# Margin comments on the elastic repulsion of like steps

**The statement annotated here.** Two parallel steps of the same sign, a distance $L$ apart on an isotropic elastic half-space, have the interaction energy per length

$$U(L)=\frac{A}{L^2},\qquad A=\kappa\,(d_x^2+d_z^2),\qquad \kappa=\frac{2(1-\nu^2)}{\pi E},\qquad d_z=\tau h .$$

Here $E$ is Young's modulus, $\nu$ Poisson's ratio, $\tau$ the surface stress across the step (positive when tensile) and $h$ the step height. The solid fills $z<0$, the steps run along $y$, and $x$ points from the lower to the upper terrace. A step loads the solid with the force densities $f_x=d_x\delta'(x)$ and $f_z=d_z\delta'(x)$ per area. The premises are linear elasticity, plane strain, and loads taken to first order in $h$. $U$ is measured from infinite separation, and $d=\sqrt{d_x^2+d_z^2}$.

## Comments on the formula

**"By dimensional analysis, $U\propto d^2/(EL^2)$."** Dimensions give less than this. A dipole moment per length, $d$, has the unit of force, and so has $EL^2$. An energy per length is also a force. Hence dimensions allow

$$U=d\;\varphi\!\left(\frac{d}{EL^2},\,\nu,\,\frac{d_x}{d_z}\right)$$

with any function $\varphi$. Linear elasticity supplies the missing step: the interaction is bilinear in the two loads, so $\varphi$ is proportional to its first argument. The powers $E^{-1}$ and $L^{-2}$ then follow together. The coefficient requires the elastic response.

**"The surface responds logarithmically."** Let a line force $F$ per length act on the surface, and measure the polar angle $\theta$ from its direction. The Flamant stress state is purely radial:

$$\sigma_{rr}=-\frac{2}{\pi}\,\frac{F\cos\theta}{r}.$$

It leaves the surface free of traction for $r>0$. It balances $F$ because $\int\cos^2\theta\,d\theta=\pi/2$ over the half-plane, for a normal push and for a tangential force alike. With $C=\kappa F$ and $B=2\nu(1+\nu)F/(\pi E)$, the plane-strain displacements are, up to rigid motion,

$$u_r=-C\cos\theta\ln r-\tfrac12(C-B)\,\theta\sin\theta,$$

$$u_\theta=C\sin\theta\ln r+\tfrac12(C+B)\sin\theta-\tfrac12(C-B)\,\theta\cos\theta .$$

They reproduce $\varepsilon_{rr}=(1-\nu^2)\sigma_{rr}/E$, $\varepsilon_{\theta\theta}=-\nu(1+\nu)\sigma_{rr}/E$ and $\varepsilon_{r\theta}=0$. The logarithmic parts combine into a displacement $-C\ln r$ along the force. Everything else depends on $\theta$ alone and is therefore constant on each side of the load along the surface. So both diagonal responses are $G(x)=-\kappa\ln|x|$ plus a constant. The cross response is piecewise constant, and its derivatives vanish at $x\neq0$. This removes the product $d_xd_z$.

**"Hence the steps repel."** The sign needs the energy of the loads as well as that of the solid. At fixed forces the stored energy is $\tfrac12\int f u\,dx$ and the potential energy of the forces is $-\int f u\,dx$. The interaction part of their sum is $-\int f_2u_1\,dx$. For one component, the first dipole produces $u_1=d_1G'(x)$, and

$$U=-\int d_2\,\delta'(x-L)\,d_1G'(x)\,dx=d_1d_2\,G''(L)=\frac{\kappa d_1d_2}{L^2}.$$

Like steps have equal moments in each component, so both contributions are positive. Reflection in $x$ turns an up-step into a down-step. It preserves $d_x$ and reverses $d_z$, so unlike steps have $\kappa(d_x^2-d_z^2)/L^2$ instead.

**"The surface stress gives $d_z=\tau h$."** Let the surface height be $\zeta(x)$. To first order in slope, a surface layer under tension $\tau$ exerts the normal force density $f_z=\tau\zeta''$ on the solid. For $\zeta=h\Theta(x)$ this is $\tau h\,\delta'(x)$. A torque balance confirms the sign. The layer is pulled by $+\tau$ at height $h$ on the right and by $-\tau$ at height zero on the left. The moment $xF_z-zF_x$ of these pulls is $-\tau h$, which equals $\int x f_z\,dx$. The argument leaves $d_x$ undetermined; it is a separate parameter of the step.

## Comments on the parameters

**"Larger surface stress, stronger repulsion."** In magnitude, yes; the sign of $\tau$ drops out. At fixed $d_x$ and $h$,

$$A=\kappa d_x^2\left[1+\left(\frac{\tau}{\tau_*}\right)^2\right],\qquad \tau_*=\frac{|d_x|}{h}.$$

For $|\tau|\ll\tau_*$ the repulsion tends to a constant, with a quadratic correction. For $|\tau|\gg\tau_*$ it becomes $\kappa(\tau h)^2$, with the relative correction $(\tau_*/\tau)^2$. At $|\tau|=\tau_*$ the two components contribute equally. The same formula read at fixed $\tau$ and $d_x$ gives a crossover height $h_*=|d_x|/|\tau|$: constant below it, $h^2$ above it. Exchanging the roles, $A$ is quadratic in $d_x$ when $|d_x|\gg|\tau|h$ and tends to $\kappa(\tau h)^2$ when $|d_x|\ll|\tau|h$.

**"Soft crystals have strongly repelling steps."** At fixed moments $U\propto1/E$, which tends to zero for a rigid solid. In the soft direction the premise of linearity sets the limit. One step produces at its neighbour the displacement gradients $\kappa d_x/L^2$ and $\kappa d_z/L^2$, of combined magnitude

$$\epsilon(L)=\frac{\kappa d}{L^2}=\left(\frac{\ell}{L}\right)^2,\qquad \ell=\sqrt{\kappa d}.$$

Thus $U=d\,\epsilon(L)$, and linear elasticity requires $L\gg\ell$. Equivalently, the modulus must far exceed $2(1-\nu^2)d/(\pi L^2)$.

**"Poisson's ratio matters little."** That depends on what is held fixed. At fixed $E$ the factor is $1-\nu^2$. It starts as $1$ with a quadratic correction and reaches $3/4$ at the incompressible limit; with $\nu=\tfrac12-\eta$ it is $\tfrac34+\eta-\eta^2$. At fixed shear modulus $\mu=E/[2(1+\nu)]$ one has

$$\kappa=\frac{1-\nu}{\pi\mu},$$

so the correction at small $\nu$ is linear, and the coefficient halves between $\nu=0$ and $\nu=\tfrac12$.

## Comments on the distance

**"At short distance the formula breaks down."** Within linear elasticity the first correction can be found. Spread each step over a finite width by replacing $\delta'(x)$ with $p'(x)$, where $p\ge0$ has unit area, zero mean and variance $s^2$, and is the same for both components. Each step is then a superposition of sharp dipoles. For profiles that do not overlap,

$$U=A\left\langle\frac1{(L+\xi)^2}\right\rangle=\frac{A}{L^2}\left(1+\frac{6s^2}{L^2}+\dots\right).$$

Here $\xi$ is the difference of two independent positions drawn from $p$, so $\langle\xi\rangle=0$ and $\langle\xi^2\rangle=2s^2$. For a symmetric $p$ the next term is of order $L^{-4}$ relative to the first. Since $1/x^2$ is convex for $x>0$, Jensen's inequality shows that spreading cannot weaken the repulsion at fixed $d$ and fixed centres.

A uniform profile of width $w$ has $s^2=w^2/12$ and the closed form

$$U=-\frac{A}{w^2}\ln\!\left(1-\frac{w^2}{L^2}\right),\qquad L>w .$$

Its leading relative correction is $\tfrac12(w/L)^2$, and it diverges logarithmically as $L\to w$. It reaches twice the sharp-dipole value at $L_2=$ 1.12 $w$, which can serve as the short-distance crossover.

**"At large distance the dipole law takes over."** This holds when the solid carries no bulk stress. Suppose instead that a uniform stress $\sigma$ acts across the steps. On a sloping surface this stress alone would leave the traction $-\sigma\zeta'$ along $x$. The additional elastic field must cancel it, so it is driven by $f_x=\sigma\zeta'=\sigma h\,\delta(x)$. Each step thereby gains a force monopole $m=\sigma h$. Two monopoles contribute $-G(L)\,m^2$. The two monopole–dipole terms, $+md_xG'(L)$ and $-md_xG'(L)$, cancel for like steps. Up to a constant,

$$U=\frac{A}{L^2}+\kappa m^2\ln L,\qquad -\frac{dU}{dL}=2\,\frac{A}{L^3}\left(1-\frac{L^2}{L_*^2}\right),\qquad L_*=\frac{\sqrt2\,d}{|\sigma|h}.$$

The logarithm attracts. The dipole force dominates for $L\ll L_*$ and the monopole force for $L\gg L_*$. Since the force changes from repulsive to attractive at $L_*$, the energy of the pair has its minimum there. Both elastic constants cancel from $L_*$.

**"So the inverse-square law holds in a window."** Finite width multiplies the dipole force by $1+w^2/L^2$ to leading order, for the uniform profile. Bulk stress multiplies it by $1-L^2/L_*^2$. For $w\ll L_*$ the two leading corrections are equal in size and opposite in sign at

$$L_{\rm c}=\sqrt{wL_*},$$

where each has magnitude $w/L_*$. The window on a logarithmic scale is therefore centred on the geometric mean of its two limiting lengths.

## Comments on many steps and on temperature

**"For a vicinal surface, sum over neighbours."** Let the bulk stress vanish again. An infinite train of sharp, straight steps with spacing $L$ has the energy per step and per length

$$\sum_{n=1}^{\infty}\frac{A}{(nL)^2}=\frac{\pi^2}{6}\frac{A}{L^2}.$$

Division by $L$ gives the energy per terrace-plane area, $\pi^2(A/6)(s_v/h)^3$, with the surface slope $s_v=h/L$. The cubic power combines $L^{-2}$ per step with a step density $1/L$.

A finite train of $N$ steps has $N-n$ pairs at distance $nL$. Its energy per step is $A/L^2$ times

$$\frac1N\sum_{n=1}^{N-1}\frac{N-n}{n^2}=\frac{\pi^2}{6}-\frac{\ln N+\gamma_{\rm E}+1}{N}+O(N^{-3}),$$

where $\gamma_{\rm E}$ is Euler's constant. The small limit, $N=2$, gives $1/2$: one pair shared by two steps. The end correction contains a logarithm because the missing pairs at the two ends sum as $1/n$.

**"Thermal wandering adds another inverse-square repulsion."** Adding the two separately is incorrect at intermediate temperature. Let non-crossing steps $x_i(y)$ have the energy $\int[\tfrac12\tilde\beta\sum_i x_i'^2+\sum_{i<j}A/(x_i-x_j)^2]\,dy$, with stiffness $\tilde\beta$. Their free energy per length, apart from a part independent of $L$, is the lowest eigenvalue of

$$H=-\frac{(k_BT)^2}{2\tilde\beta}\sum_i\partial_i^2+\sum_{i<j}\frac{A}{(x_i-x_j)^2}.$$

Put $N$ steps on a circumference $NL$. Summing over periodic images replaces $1/x^2$ by $(\pi/NL)^2/\sin^2(\pi x/NL)$. Try $\psi=\prod_{i<j}|\sin[\pi(x_i-x_j)/NL]|^\lambda$ with

$$\lambda(\lambda-1)=g,\qquad g=\frac{A\tilde\beta}{(k_BT)^2},\qquad \lambda\ge1 .$$

The $1/\sin^2$ terms cancel. In units of $(k_BT)^2\pi^2/(\tilde\beta N^2L^2)$, each pair leaves $\lambda^2$. Each triple also leaves $\lambda^2$, because $\cot a\cot b+\cot b\cot c+\cot c\cot a=1$ when $a+b+c=0$. The total is $N(N^2-1)\lambda^2/6$. Since $\psi$ is positive for every ordered, non-crossing configuration, it is the ground state. For $N\to\infty$ the free energy per step and per length is

$$f=\frac{\pi^2(k_BT)^2}{6\tilde\beta L^2}\,\lambda^2,\qquad \lambda^2=\tfrac12+g+\tfrac12\sqrt{1+4g}.$$

The two limits, at fixed $A$ and $\tilde\beta$, are

$$f=\frac{\pi^2}{6L^2}\left[A+k_BT\sqrt{\frac{A}{\tilde\beta}}+\dots\right]\quad(g\gg1),$$

$$f=\frac{\pi^2}{3L^2}\left[\frac{(k_BT)^2}{2\tilde\beta}+A+\dots\right]\quad(g\ll1).$$

The low-temperature correction is linear in $T$. At high temperature elasticity enters with twice its straight-step weight. The straight-step energy is half of $f$ when $g=\lambda^2/2$, that is $\lambda=g=2$, so

$$k_BT_*=\sqrt{A\tilde\beta/2}.$$

The spacing cancels: changing the miscut does not move this crossover.

## Numbers for a model of Au(111) steps

**"Insert the constants of gold."** Gold is cubic, while the formula wants two constants. The compiled room-temperature values listed by Blaschke are $C_{11}=$ 192.44 GPa, $C_{12}=$ 162.98 GPa and $C_{44}=$ 42 GPa. An isotropic substitute is defined by

$$K=\frac{C_{11}+2C_{12}}3,\quad \mu_V=\frac{C_{11}-C_{12}+3C_{44}}5,\quad \mu_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})},$$

with the Voigt–Reuss–Hill mean $\mu$ as its shear modulus:

$$\mu=\frac{\mu_V+\mu_R}2,\quad E=\frac{9}{1/K+3/\mu},\quad \nu=\frac12\,\frac{E}{\mu}-1 .$$

This gives $E=$ 78.6 GPa and $\nu=$ 0.424.

The remaining parameters are assumed: an unreconstructed surface stress $\tau=$ 2.5 N/m, a step height $h=$ 0.24 nm, an in-plane moment $d_x=$ 2 eV/nm, a profile width $w=$ 1 nm, a stiffness $\tilde\beta=$ 1 eV/nm and, for the stressed case, $\sigma=$ 100 MPa. The elastic constants are held at their room-temperature values throughout. The results belong to this model.

The normal moment is $d_z=$ 3.74 eV/nm, and $A=$ 0.0192 eV nm. At $L=$ 4 nm a sharp, straight pair has $U=$ 1.20 meV/nm. The displacement gradient there is 2.82 × 10⁻⁴, and the uniform profile raises $U$ by 3.26 percent.

| Crossover | Formula | Model value |
|---|---|---|
| surface stress | $\lvert d_x\rvert/h$ | 1.34 N/m |
| step height | $\lvert d_x\rvert/\lvert\tau\rvert$ | 0.128 nm |
| linearity length | $\sqrt{\kappa d}$ | 0.0672 nm |
| doubled short-distance energy | $L_2$ | 1.12 nm |
| opposite force corrections | $\sqrt{wL_*}$ | 6.33 nm |
| bulk-stress attraction | $L_*$ | 40.1 nm |
| thermal wandering | $T_*$ | 1140 K |

**"Which elastic average?"** The choice enters through $\kappa$. With $\mu_V$ in place of the mean, $A$ becomes 0.0173 eV nm; with $\mu_R$ it becomes 0.0216 eV nm. The stress crossover $L_*$ is the same for all three, whereas $T_*$ scales as $\sqrt\kappa$.

**"At growth temperature the steps are straight enough."** For an unstressed train at $T=$ 600 K and $L=$ 4 nm, the model has $g=$ 7.17. The straight-step sum is 1.97 meV/nm per step, while the full free energy is 2.86 meV/nm. This temperature lies below $T_*$, so the straight-step energy supplies more than half of $f$; the difference between the two values is the contribution of wandering.

Temperature is varied in the plot of the free energy $f$ per step and per length, at fixed $L=$ 4 nm, $A=$ 0.0192 eV nm and $\tilde\beta=$ 1 eV/nm. The full $f$ leaves the straight-step energy linearly and reaches twice that energy at $T_*$. Adding the straight-step energy and the wandering energy at $A=0$ separately gives a curve that starts quadratically and stays below the full result.

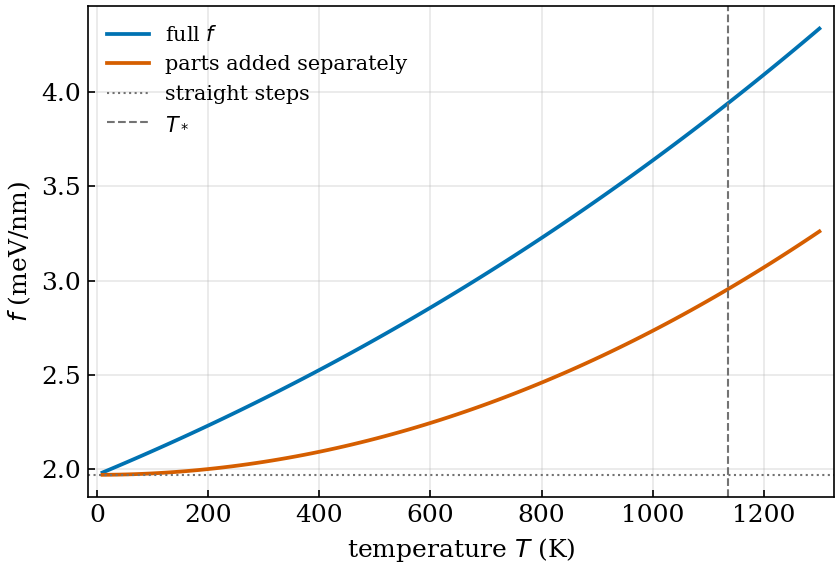

